**Dislocation emission from a crack tip: the Rice criterion**

A loaded crack in a crystal can respond in two ways: it extends by separating atomic planes, or it emits a dislocation on a slip plane that meets its front. The derivation below finds the energy release rate for each event. The event with the lower threshold comes first as the load rises.

**1. Premises and conventions**

The crack occupies y = 0, x < 0. Its front lies along z, and it would extend towards +x. Polar coordinates r, θ are centred on the tip, with θ = 0 straight ahead. The crack faces are free of traction. The premises are:

(a) The body deforms in plane strain. Outside the slip plane it is linearly elastic and isotropic, with shear modulus μ and Poisson ratio ν.

(b) Slip takes place on one half-plane that starts at the front and makes the angle θ with the crack plane, 0 < θ < π. The slip direction is normal to the front, so the dislocation is of edge type.

(c) A slip displacement δ across the plane stores the energy Φ(δ) per area, and the shear stress transmitted is τ = dΦ/dδ. Starting from Φ(0) = 0, the energy rises to its first maximum γ_us at δ = δ_us. This maximum is the unstable stacking energy. Φ depends on slip alone, not on the normal stress.

(d) The slipped zone is small. It ends inside a ring around the tip where the singular crack field holds. Slip makes the field at the tip less singular than r^(−1/2).

(e) The inclined slip plane obeys the same relation between slip and load as a plane straight ahead of a mode II crack. The mode II intensity factor is replaced by the factor K_eff of the shear stress that the mode I field exerts on the inclined plane.

(f) As the load rises from zero, the slip δ_tip at the tip grows continuously from zero through equilibrium states up to δ_us. Emission is the loss of this equilibrium branch.

The slip δ in (c) excludes the elastic shear between the two atomic planes next to the cut. If these planes are a distance h apart and are displaced by Δ relative to each other, with energy Ψ(Δ) and τ = dΨ/dΔ, then δ = Δ − hτ/μ and Φ = Ψ − hτ²/(2μ). Indeed dΦ = τ dΔ − (h/μ)τ dτ = τ dδ. At the maximum τ = 0, so Φ = Ψ there. Thus γ_us is also the energy barrier for a relative displacement of the two atomic planes.

**2. The crack-tip fields**

Write c = cos(θ/2), s = sin(θ/2) and κ = 3 − 4ν. The singular solutions of plane-strain elasticity with traction-free crack faces are the Williams fields. For mode I,

u = [K_I/(2μ)] √(r/2π) (κ − cos θ) (c, s),

σ_rr = [K_I/√(2πr)] c(1 + s²),
σ_θθ = [K_I/√(2πr)] c³,
σ_rθ = [K_I/√(2πr)] s c².

For mode II,

u = [K_II/(2μ)] √(r/2π) [(κ + cos θ)(s, −c) + 2(s, c)],

σ_rr = [K_II/√(2πr)] s(1 − 3s²),
σ_θθ = −[K_II/√(2πr)] 3s c²,
σ_rθ = [K_II/√(2πr)] c(1 − 3s²).

Vectors in round brackets are Cartesian (x, y) components. With these conventions a mode II crack has the shear stress K_II/√(2πr) straight ahead.

**3. A contour integral that measures the load**

Let Γ run counterclockwise from the lower crack face to the upper one, with outward normal n and traction T_i = σ_ij n_j. Let W be the elastic energy density. Define

J = ∫_Γ (W n_x − T_i ∂u_i/∂x) ds.

To see that J does not depend on the contour, take the divergence of its integrand in a region without slip. Equilibrium gives ∂σ_ij/∂x_j = 0, and therefore

∂W/∂x − ∂(σ_ij ∂u_i/∂x)/∂x_j = σ_ij ∂ε_ij/∂x − σ_ij ∂²u_i/(∂x ∂x_j) = 0.

The last two terms cancel because σ_ij is symmetric. The crack faces contribute nothing either, since n_x = 0 and T = 0 on them. Hence two contours that enclose the same slipped zone give the same J.

On a circle in the singular field, n = e_r and ds = r dθ. The two ingredients needed are

W = [σ_rr² + σ_θθ² + 2σ_rθ² − ν(σ_rr + σ_θθ)²]/(4μ),

∂/∂x = cos θ ∂/∂r − (sin θ/r) ∂/∂θ.

*Mode I.* The sum of the normal stresses contains 2c and their difference contains 2cs². The energy density is therefore

rW = [K_I²/(4πμ)] c²(1 + s² − 2ν).

Differentiating the displacement gives

∂u/∂x = [K_I/(2μ√(2πr))] [½(κ − cos θ)(c, −s) − sin²θ (c, s)].

In units of K_I/√(2πr), the traction has the scalar products

T·(c, s) = c²(1 + s²) − s²c² = c²,

T·(c, −s) = c²[(1 + s²)(1 − 4s²) − s²(3 − 4s²)] = c²(1 − 6s²).

Insert ½(κ − cos θ) = 1 − 2ν + s², cos θ = 1 − 2s² and sin²θ = 4s²c². The integrand becomes

r(W cos θ − T·∂u/∂x)
= [K_I²/(4πμ)] c² [(1 − 2ν + s²)(1 − 2s² − 1 + 6s²) + 4s²c²]
= [K_I²/(4πμ)] 4s²c² [1 − 2ν + s² + 1 − s²]
= [K_I²/(4πμ)] 2(1 − ν) sin²θ.

The integral of sin²θ from −π to π is π, so J = (1 − ν)K_I²/(2μ).

*Mode II.* The same steps give

rW = [K_II²/(4πμ)] (1 − 2s² + 3s⁴ − 2νs²),

∂u/∂x = −[K_II/(2μ√(2πr))] [½(κ + cos θ)(s, c) + cos²θ (s, −c)].

In units of K_II/√(2πr), the traction products are T·(s, c) = (1 − 3s²) cos θ and T·(s, −c) = −(1 − 3s²). With ½(κ + cos θ) = 2 − 2ν − s²,

r T·∂u/∂x = −[K_II²/(4πμ)] (1 − 3s²) cos θ (1 − 2ν + s²).

The integrand of J is then

[K_II²/(4πμ)] cos θ [1 − 2s² + 3s⁴ − 2νs² + (1 − 3s²)(1 − 2ν + s²)]
= [K_II²/(4πμ)] cos θ · 2(1 − ν)(1 − 2s²)
= [K_II²/(4πμ)] 2(1 − ν) cos²θ.

The integral of cos²θ is again π. Both modes thus obey the same law:

J = (1 − ν)K²/(2μ).  (1)

For an elastic body, J equals the energy released per area of crack extension in the crack plane. For the mode I crack this is the energy release rate

G = (1 − ν)K_I²/(2μ).  (2)

**4. Slip straight ahead of a mode II crack**

Consider first a slip plane at y = 0, x > 0 under mode II loading. Let the slip δ(x) = u_x(x, 0⁺) − u_x(x, 0⁻) end at x = L. On a remote contour, J has the value (1) with K = K_II.

Now shrink the contour onto the slip plane. It runs along the lower side from 0 to L and back along the upper side. Since n_x = 0 on both sides, the energy term drops out. The x component of the traction is −τ on the lower side and +τ on the upper side. The normal stress and u_y are continuous, so their contributions cancel. An arc of vanishing radius around the tip adds nothing, by premise (d). What remains is

J = ∫₀ᴸ τ (∂u_x⁻/∂x − ∂u_x⁺/∂x) dx = −∫₀ᴸ τ (dδ/dx) dx.

Because τ = dΦ/dδ, the integrand is a total derivative. With δ(L) = 0 and δ(0) = δ_tip,

J = Φ(δ_tip).  (3)

The shape of the slip distribution has dropped out. Equating the two values of J gives the equilibrium condition

(1 − ν)K_II²/(2μ) = Φ(δ_tip).  (4)

As the load rises, the left side grows and δ_tip climbs the rising part of Φ. At δ_tip = δ_us the right side reaches its maximum γ_us. A further increase of the load cannot be balanced on this branch. By premise (f) the dislocation is emitted at

(1 − ν)K_II²/(2μ) = γ_us.  (5)

The Burgers vector does not appear in (5). The argument holds equally for a partial dislocation, provided γ_us is the first maximum of Φ along the slip path of that partial.

**5. The inclined plane under mode I**

The mode I field puts the shear stress σ_rθ = K_I s c²/√(2πr) on the half-plane at angle θ. Its intensity factor is

K_eff = √(2πr) σ_rθ = K_I sin(θ/2) cos²(θ/2).  (6)

It is positive for 0 < θ < π. The material on the side of larger θ is therefore driven outwards, along +e_r, relative to the material on the other side.

By premise (e), K_eff replaces K_II in (5):

[(1 − ν)K_I²/(2μ)] sin²(θ/2) cos⁴(θ/2) = γ_us.

The first factor is G by (2). The angular factor follows from sin²(θ/2) cos²(θ/2) = sin²θ/4 and cos²(θ/2) = (1 + cos θ)/2. Their product is (1 + cos θ) sin²θ/8. Solving for G gives the Rice criterion for edge slip:

**G_emit = 8γ_us / [(1 + cos θ) sin²θ].**  (7)

The elastic constants have cancelled. They return when the threshold is expressed as a stress intensity factor through (2).

**6. The most favourable angle**

Put t = cos θ. The denominator of (7) is (1 + t)(1 − t²) = (1 + t)²(1 − t), and its derivative is

(1 + t)[2(1 − t) − (1 + t)] = (1 + t)(1 − 3t).

Between t = −1 and t = 1 the derivative is positive below t = 1/3 and negative above. The denominator is therefore largest at cos θ = 1/3, or θ = 70.5°, where it equals (16/9)(2/3) = 32/27. The lowest emission threshold over all angles is

G_emit = (27/4) γ_us.  (8)

**7. Competition with cleavage**

Extension of the crack in its own plane creates two surfaces, each with energy γ_s per area. Griffith's energy balance sets the cleavage threshold at

G_cleave = 2γ_s.  (9)

With G rising from zero, emission comes first if G_emit < G_cleave, that is, if

γ_s/γ_us > 4 / [(1 + cos θ) sin²θ].  (10)

With the opposite inequality, cleavage comes first. At the most favourable angle the right side of (10) is 27/8.

Condition (10) compares the two thresholds, and the plot shows the ratio γ_s/γ_us at which they are equal as a function of the slip-plane angle θ. Above the curve emission comes first, below it cleavage. The curve has its minimum at θ = 70.5° and rises on both sides, so a less favourably inclined slip plane needs a larger γ_s/γ_us for emission to come first.

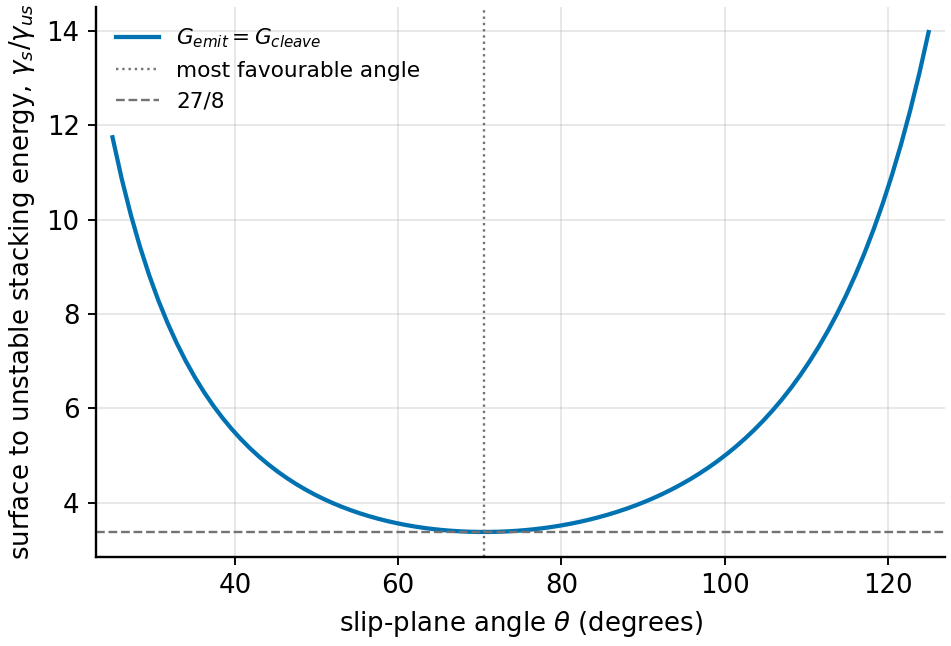

**8. Illustration: a partial dislocation in nickel**

Take a crack in a single grain of a nickel contact layer, under the premises of section 1. Nickel is face-centred cubic, with cubic cell edge a. Choose the crack plane (1 1 1), the extension direction x along [−1 −1 2], and the front along [−1 1 0].

*Geometry.* The plane (1 1 −1) contains the front. Its direction [1 1 2] is normal to the front and makes with x the angle given by

cos θ = (−1 − 1 + 4)/(√6 · √6) = 1/3.

This is the most favourable angle of section 6. The vector b = (a/6)[1 1 2] lies along e_r, and the normal e_θ points along [1 1 −1].

*Sense of slip.* The stacking of the (1 1 −1) planes shows whether b is a possible first partial. The lattice vector (a/2)[1 1 0] leads from an atom to one in the next plane on the +e_θ side. Subtracting its normal part (a/3)[1 1 −1] leaves the in-plane offset (a/6)[1 1 2] = b. Atoms of the next plane thus sit in hollows at offset b. A displacement by +b moves them to offset 2b, the other kind of hollow, and creates a stacking fault. A displacement by −b would put them directly above atoms. Equation (6) gives a drive along +e_r, which is the sense of +b. The partial is of edge type, and premise (b) is met.

*Elastic constants.* The compiled room-temperature values listed by D. N. Blaschke are C11 = 248.1 GPa, C12 = 154.9 GPa and C44 = 124.2 GPa. The isotropic model body is chosen to have the same two full contractions of the stiffness tensor, C_iijj and C_ijij, as the cubic crystal:

9λ + 6μ = 3C11 + 6C12,
3λ + 12μ = 3C11 + 6C44.

Here λ is the first Lamé constant. The solution is

μ = (C11 − C12 + 3C44)/5 = 93.2 GPa,
λ = (C11 + 4C12 − 2C44)/5 = 124 GPa,

and ν = λ/[2(λ + μ)] = 0.285.

*Thresholds.* Two energies are assumed parameters of the model: γ_us = 0.3 J/m² for the path of the first partial, and γ_s = 2.0 J/m² for the (1 1 1) surface. The results below are those of this model. Equations (8) and (9) give

G_emit = (27/4)γ_us = 2.025 J/m²,
G_cleave = 2γ_s = 4.000 J/m².

Solving (2) for the stress intensity factor, K_I = √[2μG/(1 − ν)], turns these into

K_emit = 0.727 MPa·√m,
K_cleave = 1.02 MPa·√m.

The emission threshold is the lower one, so the model crack emits the partial dislocation before it cleaves. With the same γ_us, the order would reverse if γ_s were below (27/8)γ_us = 1.01 J/m².